## Does the tip field of a floating gate depend on the oxide being concentric?

For polysilicon-to-polysilicon erase I model the floating-gate edge as a cylinder of radius $r$, and the erase gate as a concentric cylinder beyond an oxide of thickness $t$. With a voltage $V$ across the oxide, the emitting field and its enhancement over the planar value $V/t$ are

$$F_0=\frac{V}{r\ln(1+t/r)},\qquad \eta_0=\frac{t/r}{\ln(1+t/r)}.$$

My scaled embedded cell has $r=$ 3 nm and $t=$ 10 nm. Suppose the oxide has this thickness in front of the tip but grows thicker toward the sides. Can I keep the formula and insert the thickness at the tip? If not, what is the first correction, and how large is it?

---

**Answer**

There is a correction of first order in the thickness variation, because the tip field depends on a weighted average of the thickness around the edge. Take your dimensions and a model erase gate that is circular, but enlarged and displaced so that the oxide keeps its thickness at the tip and, to first order, gains an assumed 1 nm at the sides. The first-order term then lowers the tip field by 1.5%.

### Where concentricity enters

These premises hold throughout:

- The edge is a straight, infinitely long conductor with a complete circular cross-section, surrounded by the erase gate.
- Both electrodes are equipotentials. The floating gate is at potential $0$ and the erase gate at $V>0$, so $V$ is the electrostatic potential drop across the oxide.
- The oxide has a uniform permittivity and contains no charge.

Use polar coordinates $(\rho,\theta)$ about the axis of the edge, with the tip at $\theta=0$ and the sides at $\theta=\pm\pi/2$. Abbreviate

$$b=r+t,\qquad L=\ln(b/r).$$

The potential $\phi$ in the oxide obeys Laplace's equation,

$$\frac1\rho\frac{\partial}{\partial\rho}\left(\rho\frac{\partial\phi}{\partial\rho}\right)+\frac1{\rho^2}\frac{\partial^2\phi}{\partial\theta^2}=0,$$

and the magnitude of the field at the emitting surface is $F=\partial\phi/\partial\rho$ at $\rho=r$.

Concentricity enters through the outer boundary condition. If the erase gate lies at $\rho=b$ for every angle, neither boundary depends on $\theta$. The solution is unique, so it cannot depend on $\theta$ either. The angular term drops out, $\rho\,\partial\phi/\partial\rho$ is constant, and

$$\phi_0=\frac{V}{L}\ln\frac{\rho}{r},\qquad F_0=\frac{V}{rL}.$$

This is your formula.

### Dropping the assumption

Let the erase gate lie at $\rho=b+h(\theta)$, with a profile symmetric about the tip and given by a finite cosine sum:

$$h(\theta)=\sum_{n\ge0}h_n\cos n\theta .$$

Take $|h|$ and $|dh/d\theta|$ small compared with $t$, and write $\phi=\phi_0+\phi_1$, with $\phi_1$ linear in $h$. Expanding the condition $\phi(b+h,\theta)=V$ to first order gives

$$V+\frac{V}{bL}\,h(\theta)+\phi_1(b,\theta)=V .$$

The displaced electrode thus acts as a potential $\phi_1=-Vh/(bL)$ applied on the undisplaced circle. On the floating gate, $\phi_1=0$.

The even solutions of Laplace's equation that vanish at $\rho=r$ are $\ln(\rho/r)$ and $\sinh[n\ln(\rho/r)]\cos n\theta$. Matching them term by term at $\rho=b$ gives

$$\phi_1=-\frac{V}{bL}\left[h_0\frac{\ln(\rho/r)}{L}+\sum_{n\ge1}h_n\frac{\sinh[n\ln(\rho/r)]}{\sinh nL}\cos n\theta\right].$$

Differentiating at $\rho=r$ and dividing by $F_0$ yields the first correction:

$$\frac{F(\theta)}{F_0}=1-\frac1{bL}\sum_{n\ge0}w_nh_n\cos n\theta, \tag{1}$$

$$w_0=1,\qquad w_n=\frac{nL}{\sinh nL}\quad(n\ge1).$$

The concentric formula has $dF_0/dt=-F_0/(bL)$. To first order, therefore, (1) is the concentric formula evaluated at an effective thickness

$$t_{\rm eff}(\theta)=t+\sum_{n\ge0}w_nh_n\cos n\theta .$$

Inserting the local thickness $t+h(\theta)$ would amount to setting every $w_n$ to 1. But $x/\sinh x$ decreases from 1 as $x$ grows, so the mean thickness counts in full while finer angular detail is damped. For your cell $L=$ 1.47, and $w_1$, $w_2$ and $w_3$ are 0.715, 0.313 and 0.108.

### An oxide that thickens away from the tip

Give the erase gate the radius $b+\Delta$, with $\Delta>0$, and move its centre a distance $\Delta$ away from the tip. Its surface lies at

$$\rho=-\Delta\cos\theta+\sqrt{(b+\Delta)^2-\Delta^2\sin^2\theta}.$$

The oxide at the tip keeps the thickness $t$. To first order $h=\Delta(1-\cos\theta)$, so the sides gain $\Delta$. With $h_0=\Delta$ and $h_1=-\Delta$, equation (1) becomes

$$\frac{F(\theta)}{F_0}=1-\frac{\Delta}{bL}\,(1-w_1\cos\theta). \tag{2}$$

The field is largest at the tip, where

$$\boxed{\;F(0)=\frac{V}{rL}\left[1-\frac{\Delta}{bL}\left(1-\frac{L}{\sinh L}\right)\right]\;} \tag{3}$$

to first order in $\Delta$. Since $\sinh L>L$, thickening the sides lowers the tip field even though the gap in front of the tip is unchanged.

For $t\ll r$ the factor $1-L/\sinh L$ reduces to $L^2/6$, so the effective thickness approaches the tip thickness. For $t\gg r$ the factor tends to 1, and the effective thickness approaches the mean, $t+\Delta$.

### A check to all orders in the displacement

Two eccentric circles can be mapped onto concentric ones, which shows how much (3) omits. Put $z=\rho e^{i\theta}$ and, for real $p$ with $0<p<1$,

$$\zeta=\frac{z-pr}{r-pz}.$$

This Möbius map sends $|z|=r$ to $|\zeta|=1$, and it sends the erase gate to a circle symmetric about the real axis. The erase gate crosses that axis at $z=b$ and $z=-c$, where $c=b+2\Delta$. Its image is centred on the origin if these two points have opposite images:

$$\frac{b-pr}{r-pb}=\frac{c+pr}{r+pc}\equiv M .$$

Cross-multiplying gives

$$r\Delta\,(1+p^2)-(bc-r^2)\,p=0 .$$

The left side is positive at $p=0$ and equals $-r(b+\Delta)(b^2-r^2)/b^2$ at $p=r/b$. The smaller root therefore lies between these values, and choosing it puts the pole $z=r/p$ outside the oxide.

A conformal map preserves Laplace's equation, so $\phi=V\ln|\zeta|/\ln M$. Its radial derivative at $\rho=r$ is

$$F(\theta)=\frac{V}{r\ln M}\,\frac{1-p^2}{1-2p\cos\theta+p^2}. \tag{4}$$

To first order in $\Delta$,

$$p=\frac{r\Delta}{b^2-r^2}=\frac{\Delta}{2b\sinh L},\qquad \ln M=L+2p\sinh L=L+\frac{\Delta}{b}.$$

The last factor in (4) becomes $1+2p\cos\theta$, and (2) is recovered.

### Size in your cell

The concentric enhancement is $\eta_0=$ 2.27. At an assumed oxide voltage of 5 V, this gives $F_0=$ 11.4 MV/cm, against a planar field of 5 MV/cm. For three assumed values of $\Delta$, the model gives:

| $\Delta$ (nm) | Drop in tip field, first order (3) | Drop in tip field, closed form (4) | Enhancement $F(0)\,t/V$ from (4) |
|---|---|---|---|
| 0.5 | 0.748% | 0.708% | 2.26 |
| 1 | 1.50% | 1.35% | 2.24 |
| 2 | 2.99% | 2.45% | 2.22 |

In each row the first-order term overstates the drop, and the excess grows with $\Delta$.

The shape of the thickening also matters. The profile $h=\Delta\sin^2\theta$ has the same thickness at the tip and at the sides, but its coefficients are $h_0=\Delta/2$ and $h_2=-\Delta/2$. Equation (1) then gives a fractional drop of $\Delta(1-w_2)/(2bL)$ at the tip, which is 1.80% for $\Delta=$ 1 nm.

For the displaced circle with $\Delta=$ 1 nm, equation (2) puts the field at the sides 5.2% below $F_0$. At the tip, the thickness to insert in your formula is $t+(1-w_1)\Delta=$ 10.29 nm. The field is proportional to $V$, so restoring the concentric tip field takes an extra 75 mV across the oxide to first order, or 68 mV from the closed form.

Compared with the first-order field (2) and the closed form (4), inserting the local thickness, also to first order, exaggerates how much the field varies around the edge, as plotted for the displaced circle with $r=$ 3 nm, $t=$ 10 nm and $\Delta=$ 1 nm. The local thickness leaves the tip field at $F_0$, whereas (2) and (4) put it 1.50% and 1.35% lower. At the sides the two first-order curves cross, and behind the edge the local thickness gives too low a field.

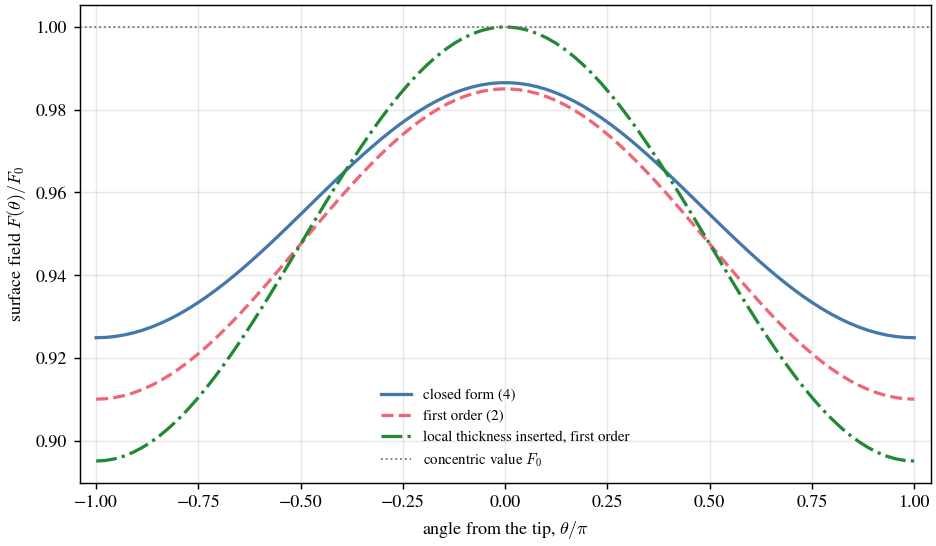

